\section*{Why a tin coating swells while copper and tin shrink}

A tin coating lies on a copper alloy. Copper enters the tin along its grain boundaries and forms wedges of Cu$_6$Sn$_5$ there. The compound takes up less volume than the copper and tin that go into it, and yet the coating is put under compression. The six problems below derive both volume changes, show that they agree, and turn them into the surplus tin that a whisker can carry away.

\textbf{Conventions.} One mole of Cu$_6$Sn$_5$ means one mole of formula units, each with 6 copper and 5 tin atoms. The symbols $V_{\mathrm{Cu}}$, $V_{\mathrm{Sn}}$ and $V_{\mathrm{IMC}}$ are stress-free molar volumes. For the alloy, $V_{\mathrm{Cu}}$ is the solid volume lost per mole of copper removed, and it is taken as constant. The other elements of the alloy stay in the substrate. \emph{Solid volume} leaves out voids and vacant sites.

\textbf{Model values.} All numerical results belong to a model system with the assumed molar volumes $V_{\mathrm{Cu}}=7.1$, $V_{\mathrm{Sn}}=16.3$ and $V_{\mathrm{IMC}}=118\ \mathrm{cm^3/mol}$.

\subsection*{Problem 1. The balance of all the solid}

Copper and tin react completely to Cu$_6$Sn$_5$. By what fraction does their combined solid volume shrink?

\paragraph{Solution.} The reaction is
\begin{equation}
6\,\mathrm{Cu}+5\,\mathrm{Sn}\rightarrow \mathrm{Cu_6Sn_5}.
\end{equation}
Per mole of compound, the reactants occupy $6V_{\mathrm{Cu}}+5V_{\mathrm{Sn}}$ before the reaction, and the product occupies $V_{\mathrm{IMC}}$ after it. The contraction, counted positive for a loss and referred to the volume of both reactants, is
\begin{equation}
\delta = 1-\frac{V_{\mathrm{IMC}}}{6V_{\mathrm{Cu}}+5V_{\mathrm{Sn}}}.
\label{eq:delta}
\end{equation}
In the model the reactants occupy $124.1\ \mathrm{cm^3}$ per mole of compound, so that
\begin{equation}
\delta = 1-\frac{118}{124.1} = 0.0492.
\end{equation}
The solid shrinks by 4.92 percent. This balance uses the amounts of substance and the molar volumes. It does not contain the place where the compound forms, so it cannot tell which body gains volume and which one loses it.

\subsection*{Problem 2. The balance of the coating}

Now draw a plane at the original interface between alloy and tin, fixed to the substrate. Copper crosses it upward, tin does not cross it, and all the compound forms above it. The volume vacated by the copper stays empty below the plane. How much does the solid above the plane swell per volume of tin consumed?

\paragraph{Solution.} Per mole of compound, the region above the plane loses $5V_{\mathrm{Sn}}$ of tin and gains $V_{\mathrm{IMC}}$ of compound. The copper was outside this region at the start, so its initial volume does not enter the balance. The swelling is
\begin{equation}
\beta=\frac{V_{\mathrm{IMC}}-5V_{\mathrm{Sn}}}{5V_{\mathrm{Sn}}}
=\frac{V_{\mathrm{IMC}}}{5V_{\mathrm{Sn}}}-1 .
\label{eq:beta}
\end{equation}
With the model values,
\begin{equation}
\beta=\frac{118}{5\times 16.3}-1=0.448.
\end{equation}
Each unit volume of tin consumed is replaced by $1+\beta=1.45$ unit volumes of compound.

The same result can be stated per mole of copper. Six moles of copper enlarge the coating by $V_{\mathrm{IMC}}-5V_{\mathrm{Sn}}$, so one mole enlarges it by
\begin{equation}
v=\frac{V_{\mathrm{IMC}}-5V_{\mathrm{Sn}}}{6}=6.08\ \mathrm{cm^3/mol}.
\end{equation}
This is positive, so the coating swells. It is also smaller than $V_{\mathrm{Cu}}=7.1\ \mathrm{cm^3/mol}$, so copper takes up less room in the coating than it gave up in the substrate.

\subsection*{Problem 3. Both signs at once}

Express $\delta$ through $\beta$ and find the condition under which the solid shrinks while the coating swells. Then let $V_{\mathrm{IMC}}$ be uncertain by an assumed $\pm 3$ percent, with the other two molar volumes held. Do both signs survive?

\paragraph{Solution.} Let $\rho$ be the volume of copper used per volume of tin used:
\begin{equation}
\rho=\frac{6V_{\mathrm{Cu}}}{5V_{\mathrm{Sn}}}=0.523.
\end{equation}
For each unit volume of tin consumed, the coating gains $\beta$ and the substrate loses $\rho$. The solid as a whole therefore loses $\rho-\beta$. The reactants had the volume $1+\rho$, which gives
\begin{equation}
\delta=\frac{\rho-\beta}{1+\rho}.
\label{eq:link}
\end{equation}
Inserting the definitions of $\rho$ and $\beta$ returns equation~\eqref{eq:delta}. Contraction of the whole requires $\beta<\rho$, and swelling of the coating requires $\beta>0$. Together,
\begin{equation}
0<\beta<\rho
\quad\Longleftrightarrow\quad
5V_{\mathrm{Sn}}<V_{\mathrm{IMC}}<5V_{\mathrm{Sn}}+6V_{\mathrm{Cu}} .
\end{equation}
The model satisfies this condition. The paradox came from comparing two different regions: $\delta$ describes coating and substrate together, while $\beta$ describes the coating alone.

For which molar volumes of the compound does the solid shrink while the coating swells? The figure shows $\beta$ and $\delta$ against $V_{\mathrm{IMC}}$, with $V_{\mathrm{Cu}}=7.1$ and $V_{\mathrm{Sn}}=16.3\ \mathrm{cm^3/mol}$ held fixed. Both curves lie above zero only between $81.5$ and $124.1\ \mathrm{cm^3/mol}$, and the model value lies inside this window, near the upper end where the contraction vanishes.

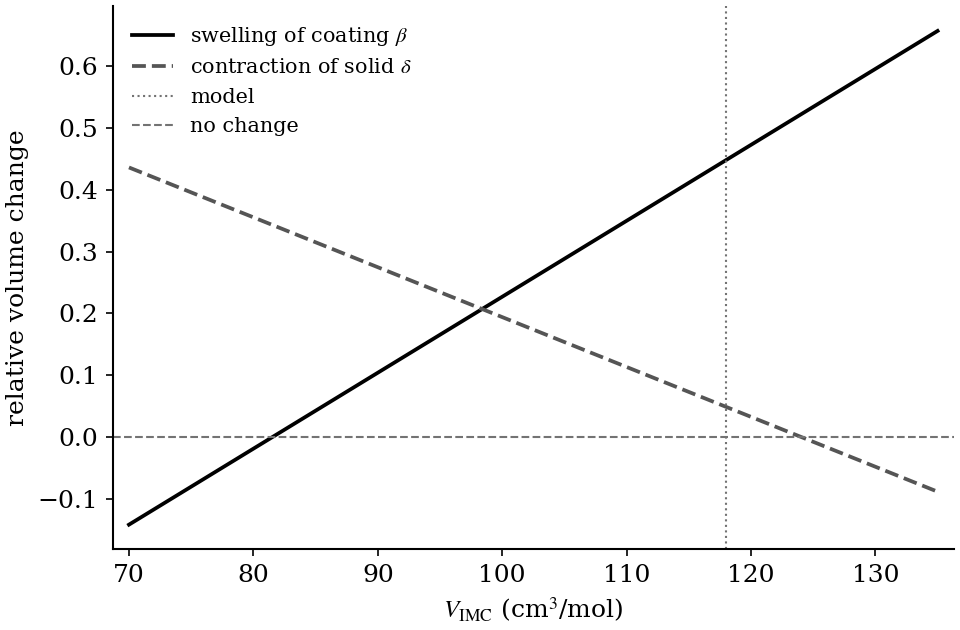

For the uncertainty, multiply $V_{\mathrm{IMC}}$ by $1+\epsilon$. Equations~\eqref{eq:beta} and~\eqref{eq:delta} become
\begin{equation}
\beta(\epsilon)=(1+\beta)(1+\epsilon)-1,\qquad
\delta(\epsilon)=1-(1-\delta)(1+\epsilon).
\end{equation}
A larger compound volume raises the swelling and lowers the contraction. The two ends of the interval are:

\begin{center}
\begin{tabular}{lcc}
$V_{\mathrm{IMC}}$ & $\beta$ & $\delta$\\
\hline
lower end & 0.404 & 0.0777\\
upper end & 0.491 & 0.0206
\end{tabular}
\end{center}

Both quantities stay positive, so both signs survive. Setting $\delta(\epsilon)=0$ gives the increase of $V_{\mathrm{IMC}}$ that would remove the contraction:
\begin{equation}
\epsilon_0=\frac{\delta}{1-\delta}=0.0517.
\end{equation}
Setting $\beta(\epsilon)=0$ gives the decrease that would remove the swelling, a fraction $\beta/(1+\beta)=0.309$. The swelling thus tolerates a larger relative error in $V_{\mathrm{IMC}}$ than the contraction does.

\subsection*{Problem 4. A flat layer and the fate of the vacated volume}

A flat layer of Cu$_6$Sn$_5$ with thickness $t=1\ \mu\mathrm{m}$ grows between alloy and tin. The lateral dimensions are fixed, and the tin above the layer moves as a rigid sheet. A fraction $f$ of the vacated copper volume is closed because the coating settles into it, and the rest stays empty. How far does the top surface move relative to the substrate?

\paragraph{Solution.} The lateral area is fixed, so volumes per area are thicknesses. A layer of thickness $t$ has replaced tin of thickness
\begin{equation}
t_{\mathrm{Sn}}=\frac{t}{1+\beta}=0.691\ \mu\mathrm{m}
\end{equation}
and has used copper of thickness
\begin{equation}
t_{\mathrm{Cu}}=\rho\,t_{\mathrm{Sn}}=\frac{\rho\,t}{1+\beta}=0.361\ \mu\mathrm{m}.
\end{equation}
The exchange of tin for compound lifts the surface by $t-t_{\mathrm{Sn}}$. Settling lowers it by $f\,t_{\mathrm{Cu}}$. With upward motion positive,
\begin{equation}
\Delta=t-t_{\mathrm{Sn}}-f\,t_{\mathrm{Cu}}
=\frac{\beta-f\rho}{1+\beta}\,t .
\label{eq:shift}
\end{equation}
The two limits are
\begin{equation}
\Delta(f=0)=0.309\ \mu\mathrm{m},\qquad
\Delta(f=1)=-0.0517\ \mu\mathrm{m}.
\end{equation}
If the vacated volume stays empty, the surface rises. If the coating fills it completely, the surface sinks, and the contraction of the solid appears as a loss of height. The sign changes at
\begin{equation}
f_c=\frac{\beta}{\rho}=\frac{V_{\mathrm{IMC}}-5V_{\mathrm{Sn}}}{6V_{\mathrm{Cu}}}=0.857.
\label{eq:fc}
\end{equation}

Equation~\eqref{eq:shift} also fixes the reference volume. For $f=0$ the surplus is the fraction
\begin{equation}
\varphi=\frac{\beta}{1+\beta}=1-\frac{5V_{\mathrm{Sn}}}{V_{\mathrm{IMC}}}=0.309
\label{eq:phi}
\end{equation}
of the \emph{compound} volume. The factor $\beta$ belongs to the volume of tin consumed. Multiplying a compound volume read from a cross-section by $\beta$ would overstate the surplus by the factor $1+\beta$.

\subsection*{Problem 5. A wedge between two tin grains}

Vertical grain boundaries run parallel to each other through the tin at a pitch $d=3\ \mu\mathrm{m}$. At the foot of each boundary sits a Cu$_6$Sn$_5$ wedge with a triangular section, $w=0.6\ \mu\mathrm{m}$ wide at the substrate and $b=1.5\ \mu\mathrm{m}$ high. The wedge ends inside the coating. Copper arrives along the boundary, and at each height the compound replaces tin of that same height. The vacated copper volume stays empty, so $f=0$, and the substrate holds the pitch fixed. Find the surplus section area of one wedge and the lateral shortening that the tin grains would need in order to fit.

\paragraph{Solution.} At height $z$ above the substrate the wedge has the width
\begin{equation}
w(z)=w\left(1-\frac{z}{b}\right),\qquad 0\le z\le b .
\end{equation}
It has replaced tin of width $w(z)/(1+\beta)$. The surplus width is the difference,
\begin{equation}
u(z)=w(z)-\frac{w(z)}{1+\beta}=\varphi\,w(z).
\end{equation}
Integration over the height gives the surplus area per wedge:
\begin{equation}
S=\int_0^b u(z)\,dz=\frac{\varphi\,w\,b}{2}=0.139\ \mu\mathrm{m}^2 .
\label{eq:S}
\end{equation}

For the lateral fit, consider one period of width $d$. The unreacted tin in it has the stress-free width $d-w(z)/(1+\beta)$, while the space left beside the wedge is $d-w(z)$. If the tin keeps its place at height $z$, it must shorten by the fraction
\begin{equation}
e(z)=\frac{\varphi\,w(z)}{d-w(z)/(1+\beta)} .
\end{equation}
As $z$ grows, $w(z)$ falls. The numerator then falls and the denominator grows, so the required shortening is greatest at the foot of the wedge and vanishes at its tip. At the foot,
\begin{equation}
e(0)=0.0718.
\end{equation}
Let the model tin take at most an assumed 0.1 percent of lateral shortening elastically. The required $e(0)$ is 7.18 percent and exceeds this limit. The grains therefore cannot accommodate the foot of the wedge by elastic shortening in place, and tin has to move away from there.

The difference from the flat layer lies in the direction of the surplus. A flat layer lifts the tin toward a free surface. A wedge widens between grains whose pitch is fixed, so the surplus acts as lateral compression until tin moves.

\subsection*{Problem 6. From wedges to a whisker}

The coating of Problem 5 feeds one whisker from a rectangular area that contains 20 wedges, each 50~$\mu$m long. The whisker is a cylinder of tin with radius $r=1.5\ \mu\mathrm{m}$. The rest of the coating surface stays at its original height, no tin crosses the sides of the area, and no surplus is stored elastically. How long does the whisker become, first for $f=0$ and then for $f=1/2$? How does its growth agree with the contraction of the solid?

\paragraph{Solution.} Let $N$ be the number of wedges and $\ell$ their length. The total volume of compound is
\begin{equation}
V_w=N\ell\,\frac{wb}{2}=450\ \mu\mathrm{m}^3 .
\end{equation}
By equation~\eqref{eq:S}, the surplus for $f=0$ is
\begin{equation}
N\ell S=\varphi V_w=139\ \mu\mathrm{m}^3 .
\end{equation}
Under the stated premises, the whisker is the only outlet. Its volume $\pi r^2L$ equals the surplus, so
\begin{equation}
L=\frac{N\ell S}{\pi r^2}
=\frac{\beta}{1+\beta}\,\frac{N\ell\,w\,b}{2\pi r^2}
=19.7\ \mu\mathrm{m}.
\label{eq:L}
\end{equation}

If the coating settles into a fraction $f$ of the vacated volume, the volume balance behind equation~\eqref{eq:shift} replaces $\beta$ by $\beta-f\rho$ in the numerator. With equation~\eqref{eq:fc},
\begin{equation}
L(f)=L\left(1-\frac{f}{f_c}\right),\qquad 0\le f\le f_c .
\end{equation}
For $f=1/2$ the length is $8.20\ \mu\mathrm{m}$. At $f=f_c$ the supply of surplus tin from this reaction ends.

For the last question, return to $f=0$ and count the copper. The substrate has lost the solid volume
\begin{equation}
V_v=\frac{\rho}{1+\beta}\,V_w=162\ \mu\mathrm{m}^3 ,
\end{equation}
which remains below the original interface as empty space. The change of all the solid, whisker included, is
\begin{equation}
\varphi V_w-V_v=-\frac{\delta}{1-\delta}\,V_w=-23.3\ \mu\mathrm{m}^3 .
\end{equation}
The negative sign is the contraction of Problem 1. The whisker grows because the empty space lies in the copper alloy, while the added volume lies between the tin grains. For this wedge-bearing coating, the volume available to whiskers follows from $\beta$ and from the fraction $f$ of the vacated space that the coating can reach.